# Appendix: Repopulation limit of the in-plane electron mobility in tensile silicon

## A.1 Model and scaling variables

Consider a Si$_{1-x}$C$_x$ layer coherent with a Si(001) substrate. The results rest on three premises.

1. The conduction band has six parabolic, unconfined valleys along $\langle100\rangle$. Their longitudinal and transverse masses, $m_l>m_t$, do not depend on strain or composition.
2. The electrons are in equilibrium among the valleys and respond linearly to the field.
3. One relaxation time $\tau$ applies, independent of energy, valley and strain. Section A.5 relaxes this premise.

Tensile strain is counted positive, and the in-plane strain is taken as $\varepsilon_\parallel=\kappa x$ with $\kappa>0$. Zero stress normal to the surface gives $\varepsilon_\perp=-2(C_{12}/C_{11})\varepsilon_\parallel$, where $C_{11}$ and $C_{12}$ are elastic constants. A valley with axis $i$ shifts by $\Xi_d\,\mathrm{tr}\,\varepsilon+\Xi_u\varepsilon_{ii}$, with deformation potentials $\Xi_d$ and $\Xi_u>0$. Carbon is taken to split the valleys through this strain alone. The two valleys along [001], called $\Delta_2$, then lie below the four in-plane valleys, $\Delta_4$, by

$$\Delta E=\Xi_u(\varepsilon_\parallel-\varepsilon_\perp)=\Xi_u\left(1+\frac{2C_{12}}{C_{11}}\right)\kappa x. \tag{A1}$$

Define the gain $G$ as the in-plane mobility divided by its value at $\Delta E=0$. Both mobilities are proportional to $q\tau$, with $q$ the elementary charge, so this factor cancels. Six quantities remain: $m_l$, $m_t$, $\Delta E$, $k_BT$, $\hbar$ and the electron density $n$. They involve three independent dimensions and therefore form three dimensionless groups,

$$r=\frac{m_t}{m_l},\qquad s=\frac{\Delta E}{k_BT},\qquad \nu=\frac{n}{N_2}.$$

Here $N_2=4\,(m_dk_BT/2\pi\hbar^2)^{3/2}$ is the effective density of states of the $\Delta_2$ pair, including spin, and $m_d=(m_lm_t^2)^{1/3}$.

## A.2 The limit and the mass ratio

Along a principal axis of mass $m$, a valley has mobility $q\tau/m$. Let $w$ be the population of one $\Delta_4$ valley divided by that of one $\Delta_2$ valley. For a field along [100], the [001] and [010] pairs respond with $m_t$ and the [100] pair with $m_l$. Weighting the pairs by population, and doing the same for a field along [001], gives

$$\mu_\parallel=\frac{q\tau}{m_t}\,\frac{1+(1+r)w}{1+2w},\qquad \mu_\perp=\frac{q\tau}{m_t}\,\frac{r+2w}{1+2w}. \tag{A2}$$

The [100] and [010] directions are equivalent, so $\mu_\parallel$ is isotropic in the plane. Without strain $w=1$, and both mobilities equal $(q\tau/m_t)(2+r)/3$. Division by this value separates the masses from the populations:

$$G=1+A\Phi,\qquad A=\frac{1-r}{2+r},\qquad \Phi=\frac{1-w}{1+2w}. \tag{A3}$$

The transfer function $\Phi$ rises from 0 to 1 as $w$ falls from 1 to 0. Complete transfer to $\Delta_2$ therefore gives the largest gain,

$$\boxed{G_\infty=\frac{3}{2+r}=\frac{3m_l}{2m_l+m_t}}. \tag{A4}$$

No form of the occupation function was used, so this bound holds at any degeneracy.

For strongly anisotropic and nearly spherical valleys, respectively,

$$G_\infty=\frac32-\frac{3r}{4}+O(r^2),\qquad G_\infty=1+\frac{1-r}{3}+\frac{(1-r)^2}{9}+O\big((1-r)^3\big).$$

The crossover, where $A$ is half of its supremum $1/2$, lies at $r=2/5$.

The ceiling $3/2$ also follows from a sum rule. By (A2), $2\mu_\parallel+\mu_\perp=(q\tau/m_t)(2+r)$ for every $w$. The mobility along [001] thus changes by the factor $3-2G$, which must remain positive.

## A.3 Splitting and temperature at low density

For $\nu\to0$, Boltzmann statistics gives $w=w_0=e^{-s}$, and the transfer function becomes

$$\Phi_0(s)=\frac{e^s-1}{e^s+2}=1-\frac{3}{e^s+2}. \tag{A5}$$

**Small splitting.** Expansion about $s=0$ gives

$$\Phi_0=\frac s3+\frac{s^2}{18}-\frac{s^3}{54}+O(s^4).$$

The leading gain, $G-1=As/3$, scales as $x/T$, and its first correction is positive under tension.

**Large splitting.** Expansion in $e^{-s}$ gives

$$\Phi_0=1-3e^{-s}+6e^{-2s}+O(e^{-3s}).$$

The deficit $G_\infty-G\simeq3Ae^{-s}$ is thermally activated, with activation energy $\Delta E$.

**Reversed strain.** For $s\to-\infty$, $\Phi_0=-\tfrac12+\tfrac34e^{s}+O(e^{2s})$. The electrons collect in $\Delta_4$, and $G\to1-A/2$.

**Crossovers.** The slope $\Phi_0'=3e^s/(e^s+2)^2$ peaks at $s=\ln2$, where the two valley groups hold equal numbers of electrons. Inverting (A5), a fraction $p$ of the available gain $A$ is reached at

$$s_p=\ln\frac{1+2p}{1-p}. \tag{A6}$$

Half of the gain requires $s=\ln4$, and nine tenths requires $s=\ln28$.

## A.4 Electron density

Let $E_F$ be the Fermi level measured from the $\Delta_2$ edge, and $\eta=E_F/k_BT$. Fermi–Dirac statistics gives

$$\nu=\mathcal F_{1/2}(\eta)+2\mathcal F_{1/2}(\eta-s),\qquad w=\frac{\mathcal F_{1/2}(\eta-s)}{\mathcal F_{1/2}(\eta)}, \tag{A7}$$

where $\mathcal F_{1/2}(\eta)=(2/\sqrt\pi)\int_0^\infty\sqrt t\,dt/(1+e^{t-\eta})$.

**Weak degeneracy.** The series $\mathcal F_{1/2}=e^\eta-2^{-3/2}e^{2\eta}+\dots$ yields $w\simeq w_0[1+2^{-3/2}(1-w_0)e^\eta]$, with $e^\eta\simeq\nu/(1+2w_0)$. Since $d\Phi/dw=-3/(1+2w)^2$,

$$\Phi=\Phi_0\left[1-\frac{3w_0\,\nu}{2\sqrt2\,(1+2w_0)^2}\right]+O(\nu^2).$$

The onset of degeneracy therefore lowers the gain at fixed splitting.

**Zero temperature.** The $\Delta_4$ valleys are empty, and $G=G_\infty$, up to the density

$$n_c=\frac{2}{3\pi^2}\left(\frac{2m_d\,\Delta E}{\hbar^2}\right)^{3/2}=\frac{4s^{3/2}}{3\sqrt\pi}\,N_2. \tag{A8}$$

The groups $s$ and $\nu$ merge into the single variable $n/n_c$. Above $n_c$, with $y=\Delta E/E_F<1$,

$$w=(1-y)^{3/2},\qquad \frac{n}{n_c}=\frac{1+2w}{y^{3/2}}.$$

Just above threshold, $n/n_c=1+\delta$ gives $1-y\simeq2\delta/3$, so that $\Phi\simeq1-3(2\delta/3)^{3/2}$.

For $n\gg n_c$, define $u=(3n_c/n)^{2/3}$. Expansion in $y$ gives $\Phi\simeq(y/2)(1+3y/4)$ and $u\simeq y(1+2y/3)$. Eliminating $y$,

$$\Phi=\frac u2\left[1+\frac{u}{12}+O(u^2)\right].$$

The gain $G-1$ now scales as $\Delta E\,n^{-2/3}$. The half-gain condition $w=1/4$ places the crossover at $n/n_c=\tfrac32(1-4^{-2/3})^{-3/2}$, which equals 3.20.

## A.5 Changes in scattering

**Gains beyond the limit.** Give the strained valley groups their own relaxation times $\tau_2$ and $\tau_4$, and let $\tau_0$ be the common unstrained value. The weighting that led to (A2) gives

$$G=G_\infty\,\frac{\tau_2+(1+r)w\,\tau_4}{(1+2w)\,\tau_0}\le G_\infty\,\frac{\max(\tau_2,\tau_4)}{\tau_0},$$

because $1+r<2$. At fixed masses, any gain above $G_\infty$ therefore requires reduced scattering in at least one valley group. If strain removes a fraction $\phi$ of the scattering rate in $\Delta_2$, complete transfer gives $G=G_\infty/(1-\phi)$.

**Scattering added by carbon.** Suppose instead that carbon adds the same rate in all valleys, $1/\tau=(1+bx)/\tau_0$, with a constant $b>0$. Write $s=x/x_T$, where $x_T$ is the carbon fraction at which $\Delta E=k_BT$, and set $\lambda=bx_T$. At low density, the mobility relative to unstrained, carbon-free silicon is

$$M=\frac{1+A\Phi_0(s)}{1+\lambda s}=1+\left(\frac A3-\lambda\right)s+O(s^2).$$

For $s>0$, a net gain $M>1$ is equivalent to $\Phi_0/s>\lambda/A$. Since $\Phi_0$ starts from zero, is convex below $s=\ln2$, and is concave and bounded above it, $\Phi_0/s$ has a single maximum. The condition $s\Phi_0'=\Phi_0$ locates it at $s=$ 1.04, with height $c_*=$ 0.364. Three regimes follow.

- For $\lambda<A/3$, the first carbon added raises the mobility. When $\lambda\ll A$, the net gain is lost again at $s\simeq(A/\lambda)(1-3e^{-A/\lambda})$.
- For $A/3<\lambda<c_*A$, a net gain occurs in a window of compositions that excludes small $x$.
- For $\lambda>c_*A$, no composition gives a net gain.

## A.6 Numbers for a dilute Si:C layer

Take $x=$ 0.01 and $T=$ 300 K. The compiled elastic constants of silicon, $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018), are applied to the alloy. The assumed model parameters are $m_l/m_e=$ 0.9, $m_t/m_e=$ 0.2, $\Xi_u=$ 9 eV and $\kappa=$ 0.4, with $m_e$ the free-electron mass. All are held independent of temperature, and the results below are those of this model.

The strains are $\varepsilon_\parallel=$ 0.400 % and $\varepsilon_\perp=$ −0.309 %. Equation (A1) gives $\Delta E=$ 63.8 meV, so $s=$ 2.47. The mass ratio is $r=$ 0.222, and the repopulation limit is $G_\infty=$ 1.35. The density scales are $N_2=$ 9.52 × 10¹⁸ cm$^{-3}$ and $n_c=$ 2.78 × 10¹⁹ cm$^{-3}$.

The table uses (A3), with (A5) for the low-density rows and (A7) for the others.

| $T$ (K) | $n$ (cm$^{-3}$) | $s$ | $\Phi$ | $G$ |
|---|---|---|---|---|
| 77 | $\to0$ | 9.61 | 0.9998 | 1.350 |
| 300 | $\to0$ | 2.47 | 0.7825 | 1.274 |
| 500 | $\to0$ | 1.48 | 0.5309 | 1.186 |
| 300 | 10¹⁸ | 2.47 | 0.7771 | 1.272 |
| 300 | 10¹⁹ | 2.47 | 0.7281 | 1.255 |
| 300 | 10²⁰ | 2.47 | 0.4047 | 1.142 |

At 300 K and low density, the layer lies between the half-gain and nine-tenths points of (A6). These correspond to carbon fractions of 0.562 % and 1.35 %, or, at the given composition, to temperatures of 534 K and 222 K. The half-gain density is 6.24 × 10¹⁹ cm$^{-3}$ at 300 K and 8.89 × 10¹⁹ cm$^{-3}$ at zero temperature.

The carbon fraction $x$ is varied in the figure, which shows the low-density gain from (A3) and (A5) at 77, 300 and 500 K, with the material parameters above and no change in scattering. Each curve starts linearly, with a slope proportional to $1/T$, and approaches the same limit $G_\infty=$ 1.35. Temperature only sets how much carbon is needed: at $x=$ 0.01 the gain is saturated at 77 K but has just passed its half-gain point at 500 K.

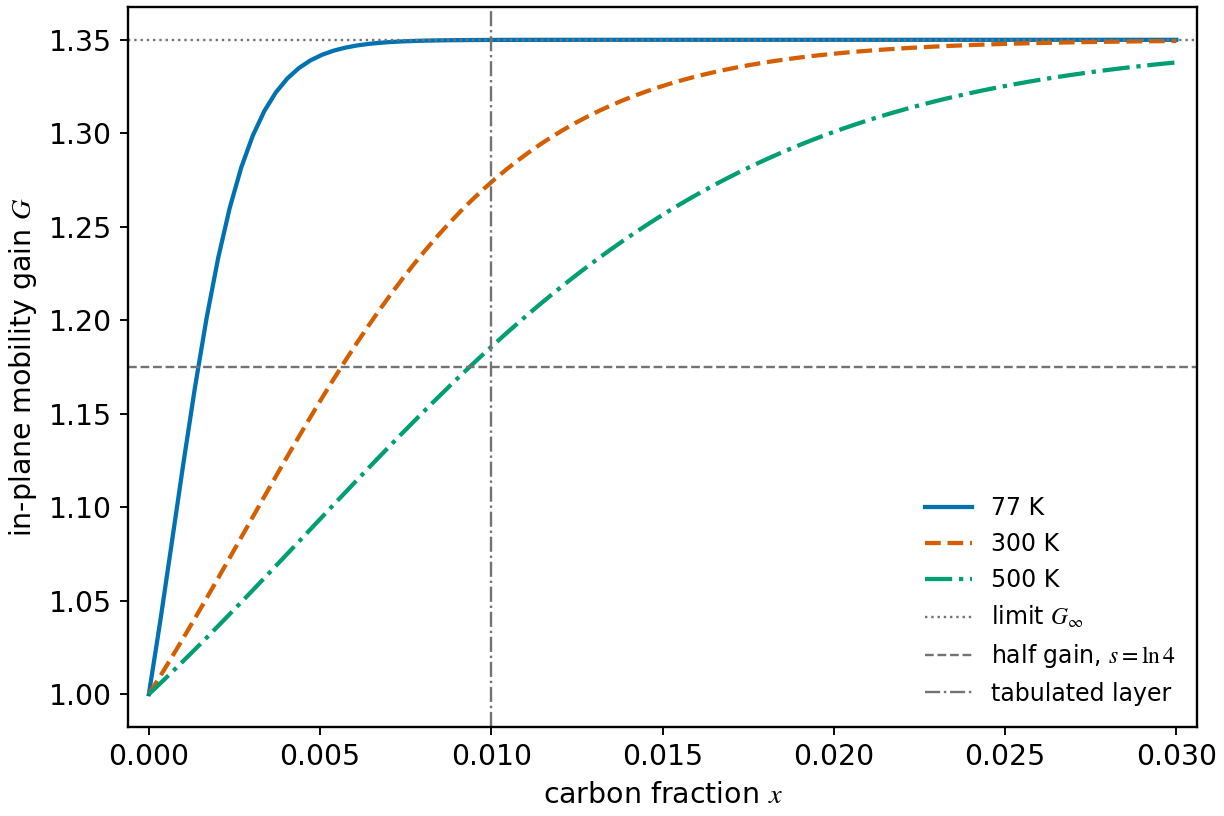

Doubling the mobility at complete transfer would require $\phi=$ 0.325. For carbon scattering at 300 K, $x_T=$ 0.405 %, and the regime boundaries $\lambda=A/3$ and $\lambda=c_*A$ become $b=$ 28.8 and $b=$ 31.5. At the given composition, the low-density repopulation gain is cancelled at $b=$ 27.4, that is, when carbon raises the scattering rate by 27.4 %.